\section{Symmetry blocks of a vibronic model: limits and scaling}

\subsection{Model and blocks}

Two diabatic electronic states $i=1,2$ interact with a totally symmetric tuning mode $g$ and a non-totally symmetric coupling mode $u$. Each mode has a quantum $\epsilon=\hbar\omega$, a dimensionless coordinate $Q=(a+a^\dagger)/\sqrt2$ and a number operator $n$. We assume linear couplings and harmonic potentials with the frequencies of the electronic ground state, whose minimum lies at $Q_g=Q_u=0$. With the zero-point energy and the vertical energy of state 1 subtracted,
\begin{equation}
H=\epsilon_g n_g+\epsilon_u n_u+
\begin{pmatrix}\kappa_1Q_g&\lambda Q_u\\ \lambda Q_u&\Delta+\kappa_2Q_g\end{pmatrix},
\label{eq:H}
\end{equation}
where $\Delta$ is the vertical gap and $\lambda\ge0$. In the product basis $|i,n_g,n_u\rangle$ the off-diagonal elements are
\begin{equation}
\begin{aligned}
\langle i,n_g+1,n_u|H|i,n_g,n_u\rangle&=\kappa_i\sqrt{(n_g+1)/2},\\
\langle j,n_g,n_u+1|H|i,n_g,n_u\rangle&=\lambda\sqrt{(n_u+1)/2},\qquad j\ne i,
\end{aligned}
\label{eq:elements}
\end{equation}
and their transposes.

Let the Pauli matrix $\sigma_z$ be $+1$ on state 1 and $-1$ on state 2. The term $\lambda Q_u\sigma_x$ anticommutes with both $\sigma_z$ and $(-1)^{n_u}$, and the other terms commute with both. Hence
\begin{equation}
[H,\Pi]=0,\qquad \Pi=\sigma_z(-1)^{n_u}.
\end{equation}
For several coupling modes the same argument holds with $\sum n_u$ in the exponent. The secular matrix splits into two blocks, labelled by the eigenvalue $p$ of $\Pi$. The block $p=+1$ pairs state 1, even $n_u$, with state 2, odd $n_u$; the block $p=-1$ has the converse pairing. With constant transition dipoles (the Condon approximation), a transition from the vibrationless ground level to state $i$ prepares $|i,0,0\rangle$. This is an eigenvector of $\Pi$, so the transition reaches one block only: $p=+1$ for state 1 and $p=-1$ for state 2.

\subsection{Dimensional analysis}

Put $\bar\kappa=(\kappa_1+\kappa_2)/2$, $\kappa'=(\kappa_2-\kappa_1)/2$ and $q=Q_g+\bar\kappa/\epsilon_g$, with number operator $n_q$. Within a block $\sigma_z=p(-1)^{n_u}$, so the electronic label can be dropped:
\begin{equation}
\begin{aligned}
H_p&=E_0+\epsilon_g n_q+\epsilon_u n_u+\lambda Q_u+V,\\
V&=-p\left(\tfrac12D+\kappa'q\right)(-1)^{n_u}.
\end{aligned}
\label{eq:block}
\end{equation}
Here $E_0=\Delta/2-\bar\kappa^2/2\epsilon_g$, and $D=\Delta-2\kappa'\bar\kappa/\epsilon_g$ is the gap between the diabatic minima; we number the states so that $D\ge0$. We follow the lowest level $E_p$ of each block and the interval $\delta=E_--E_+$.

The six energies in Eq.~\eqref{eq:H} form five ratios. Reflecting $q$ or $Q_u$ reverses the sign of $\kappa'$ or $\lambda$, so by Eq.~\eqref{eq:block} the level spacings in units of $\epsilon_u$ are even in both and depend on four ratios:
\begin{equation}
\gamma=\frac{\lambda}{\epsilon_u},\qquad S=\frac{2\kappa'^2}{\epsilon_g^2},\qquad
\frac{D}{\epsilon_u},\qquad \frac{\epsilon_g}{\epsilon_u}.
\end{equation}
We also define the reorganisation energy $L=S\epsilon_g$ and the vertical gap $G=D+L$ at the minimum of state 1.

The fifth ratio enters the intensities. Applying Eq.~\eqref{eq:elements} to $|2,0,0\rangle$ shows that its spectrum has mean $\Delta$ and root-mean-square width
\begin{equation}
\Gamma=\sqrt{\frac{\kappa_2^2+\lambda^2}{2}}
\simeq\frac{|\kappa_2|}{\sqrt2}\left(1+\frac{\lambda^2}{2\kappa_2^2}\right)
\quad(\lambda\ll|\kappa_2|).
\label{eq:width}
\end{equation}
For $\lambda\gg|\kappa_2|$ the two constants exchange roles; the crossover is $\lambda=|\kappa_2|$.

Multiply all nuclear masses by $\mu$ at fixed potentials. The quanta scale as $\mu^{-1/2}$ and the $Q$ of a given displacement as $\mu^{1/4}$, so $\kappa_i$, $\lambda$ and $\Gamma$ scale as $\mu^{-1/4}$. Thus $D$, $L$ and $\lambda^2/\epsilon_u$ are fixed, while $S$ and $\gamma^2$ grow as $\mu^{1/2}$.

\subsection{Weak coupling}

At $\lambda=0$ the eigenstates $\psi_{imn}$ have $m$ tuning quanta about the minimum of state $i$, and $n$ coupling quanta. The tuning ground states are coherent states of amplitude $\alpha_i=-\kappa_i/(\sqrt2\,\epsilon_g)$, with $(\alpha_1-\alpha_2)^2=S$. The squared overlap of that of state 1 with level $m$ of state 2 is therefore $P_m(S)$, where $P_m(x)=e^{-x}x^m/m!$.

For $D>\epsilon_u$ the lowest levels of the two blocks are $\psi_{100}$ and $\psi_{101}$. Second-order perturbation theory lowers $\psi_{10n}$ by $\frac12\lambda^2[(n+1)R(D+\epsilon_u)+nR(D-\epsilon_u)]$, where
\begin{equation}
R(A)=\sum_{m=0}^\infty\frac{P_m(S)}{A+m\epsilon_g},\qquad A>0.
\end{equation}
Subtraction gives
\begin{equation}
\delta=\epsilon_u-\frac{\lambda^2}{2}\left[R(D+\epsilon_u)+R(D-\epsilon_u)\right]+O(\lambda^4).
\label{eq:weak}
\end{equation}
Through its first-order admixture of the $\psi_{2m0}$, the level $\psi_{101}$ borrows a fraction $I$ of the intensity of the transition to state 2. Projecting the admixture on $|2,0,0\rangle$ gives, to order $\lambda^2$,
\begin{equation}
I=\frac{\lambda^2}{2}\,e^{-S-\alpha_2^2}
\left[\sum_{m=0}^\infty\frac{[\alpha_2(\alpha_2-\alpha_1)]^m}{m!\,(D-\epsilon_u+m\epsilon_g)}\right]^2.
\label{eq:borrow}
\end{equation}

\paragraph{Tuning strength.} For small $S$ keep $m=0$ and $1$. For large $S$ expand the denominator about the Poisson mean $m=S$, with variance $S$:
\begin{equation}
R(A)=\begin{cases}
\dfrac1A\left[1-\dfrac{L}{A+\epsilon_g}+O(S^2)\right],&S\to0,\\[2ex]
\dfrac1{A+L}\left[1+\dfrac{L\epsilon_g}{(A+L)^2}+O(S^{-2})\right],&S\to\infty.
\end{cases}
\label{eq:R}
\end{equation}
The small-$S$ regime ends near $L=A+\epsilon_g$, where its correction equals the leading term.

\paragraph{Frequency ratio.} At fixed $L$, a fast tuning mode ($\epsilon_g\gg A,L$) has $S\to0$ and $R\simeq(1-L/\epsilon_g)/A$. A slow mode has $S\to\infty$ and obeys the second line of Eq.~\eqref{eq:R}. The denominators in Eq.~\eqref{eq:weak} thus change from $D\pm\epsilon_u$ for a fast mode to $G\pm\epsilon_u$ for a slow one.

\paragraph{Gap.} For $D\to\infty$ the expansion about the mean gives, to order $\lambda^2$,
\begin{equation}
\delta=\epsilon_u-\frac{\lambda^2}{G}\left[1+\frac{\epsilon_u^2+L\epsilon_g}{G^2}+O(G^{-3})\right].
\label{eq:gap}
\end{equation}
For $D\to\epsilon_u$, the $m=0$ term of $R(D-\epsilon_u)$ diverges, because $\psi_{101}$ and $\psi_{200}$ become degenerate within one block. Their coupling has magnitude $\lambda\sqrt{P_0(S)/2}$, and diagonalising this pair gives the separation $[(D-\epsilon_u)^2+2\lambda^2e^{-S}]^{1/2}$. Their repulsion changes from quadratic to linear in $\lambda$ at
\begin{equation}
\lambda_r=|D-\epsilon_u|\,e^{S/2}/\sqrt2 .
\end{equation}

\subsection{Small gap and strong coupling}

For small $D$ and $\kappa'$, treat $V$ in Eq.~\eqref{eq:block} as the perturbation, at any $\gamma$. The unperturbed ground state is displaced to $Q_u=-\gamma$. The operator $(-1)^{n_u}$ reflects it to $+\gamma$; the reflected state has overlap $e^{-\gamma^2}$ with the original and weights $P_n(2\gamma^2)$ on the unperturbed levels. Since $\langle q\rangle=0$ and $\langle1|q|0\rangle=1/\sqrt2$,
\begin{equation}
\begin{aligned}
E_p&=E_0-\frac{\lambda^2}{2\epsilon_u}-\frac{pD}{2}e^{-\gamma^2}+E^{(2)}+O(V^3),\\
E^{(2)}&=-\frac{D^2}{4}\sum_{n=1}^\infty\frac{P_n(2\gamma^2)}{n\epsilon_u}
-\frac{\kappa'^2}{2}\sum_{n=0}^\infty\frac{P_n(2\gamma^2)}{n\epsilon_u+\epsilon_g}.
\end{aligned}
\end{equation}
For large $\gamma$, replacing $n$ by its mean gives $E^{(2)}\simeq-\epsilon_u(D^2+2\kappa'^2)/8\lambda^2$. Because $E^{(2)}$ is independent of $p$, it cancels from the interval:
\begin{equation}
\delta=D\,e^{-\gamma^2}+O(V^3).
\label{eq:strong}
\end{equation}
This first-order interval is $D(1-\gamma^2)$ at small $\gamma$ and closes exponentially beyond the crossover $\lambda=\epsilon_u$.

\subsection{Heavy nuclei}

For $\mu\to\infty$ the kinetic energy drops out. Take $D>0$ and a real electronic state with $\langle\sigma_z\rangle=\zeta$, so that $\langle\sigma_x\rangle^2=1-\zeta^2$. Minimising its energy over the coordinates gives $q=\kappa'\zeta/\epsilon_g$, $Q_u^2=\gamma^2(1-\zeta^2)$ and
\begin{equation}
U(\zeta)=E_0-\frac{D\zeta}{2}-\frac{L\zeta^2}{4}-\frac{\lambda^2}{2\epsilon_u}(1-\zeta^2).
\end{equation}
On $|\zeta|\le1$ the minimum stays at $\zeta=1$, with $Q_u=0$, up to
\begin{equation}
\lambda_c=\sqrt{\epsilon_uG/2}.
\end{equation}
Beyond this it moves to $\zeta=D/(2\lambda^2/\epsilon_u-L)$, and there are two equivalent wells. Just above the threshold they lie at $Q_u^2\simeq2G(\lambda^2-\lambda_c^2)/D\epsilon_u^2$. The ratio $\lambda/\lambda_c$ is independent of mass. It also controls Eq.~\eqref{eq:gap}, whose leading terms read $\delta\simeq\epsilon_u(1-\lambda^2/2\lambda_c^2)$.

\subsection{A model for the Clements bands of SO$_2$}

Assume a $C_{2v}$ molecule in the $yz$ plane with an $A_1$ ground state, state 1 of symmetry $A_2$, state 2 of symmetry $B_1$, and modes $a_1$ and $b_2$. Since $A_2\otimes b_2=B_1$ and $B_1\otimes b_2=A_2$, the block $p=+1$ has vibronic symmetry $A_2$ and the block $p=-1$ has $B_1$. The dipole components span $A_1$, $B_1$ and $B_2$, so the transition dipole to state 1 vanishes. Absorption from the vibrationless level reaches the $B_1$ block, including the levels of the $A_2$ electronic state with odd $n_u$.

We assume $\epsilon_u=100$~meV, $\epsilon_g=50$~meV, $\kappa_1=150$~meV, $\kappa_2=50$~meV, $\Delta=-60$~meV and $\lambda=40$~meV; the results are those of this model. Then $S=2$, $D=140$~meV, $G=240$~meV and $\Gamma=45.3$~meV. The assumed $\lambda$ lies below all four crossovers: $|\kappa_2|$, $\epsilon_u$, $\lambda_r=76.9$~meV and $\lambda_c=110$~meV.

Diagonalising Eq.~\eqref{eq:block} with 8 tuning and 16 coupling functions gives the lowest $B_1$ level 1.3\% of the intensity; Eq.~\eqref{eq:borrow} gives 1.8\%. Varying $\lambda$ with the other parameters fixed yields these intervals $\delta$, in meV, between the lowest $B_1$ and $A_2$ levels:
\begin{center}
\begin{tabular}{cccc}
\hline
$\gamma$ & diagonalisation & Eq.~\eqref{eq:weak} & Eq.~\eqref{eq:strong}\\
\hline
0.2 & 97.5 & 97.4 & --\\
0.4 & 90.4 & 89.7 & --\\
1.0 & 54.1 & 35.6 & 51.5\\
2.0 & 3.79 & -- & 2.56\\
2.5 & 0.362 & -- & 0.270\\
\hline
\end{tabular}
\end{center}
In the first row Eq.~\eqref{eq:weak} holds to within one per cent. In the last row, with $D/\epsilon_u=1.40$, the computed interval is 1.34 times the value of first order in $V$. Across the table the lowest levels of the two blocks go from a separation of nearly one coupling quantum to a doublet split by less than one per cent of it, of which the $B_1$ member alone absorbs.

The interval $\delta$ is plotted against $\gamma$ at fixed $\epsilon_u=100$~meV, $\epsilon_g=50$~meV, $D=140$~meV and $S=2$, with the diagonalisation results as points. Equation~\eqref{eq:weak} follows them at small $\gamma$ but turns negative at $\gamma=1.25$, beyond which it is drawn as zero. Equation~\eqref{eq:strong} starts from $D$ instead of $\epsilon_u$, but follows the closing of the interval from the crossover $\gamma=1$ onwards.

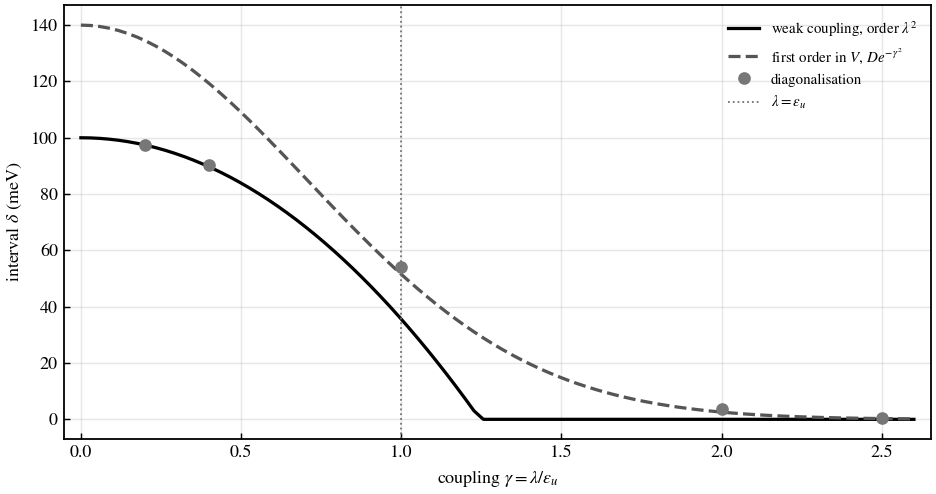

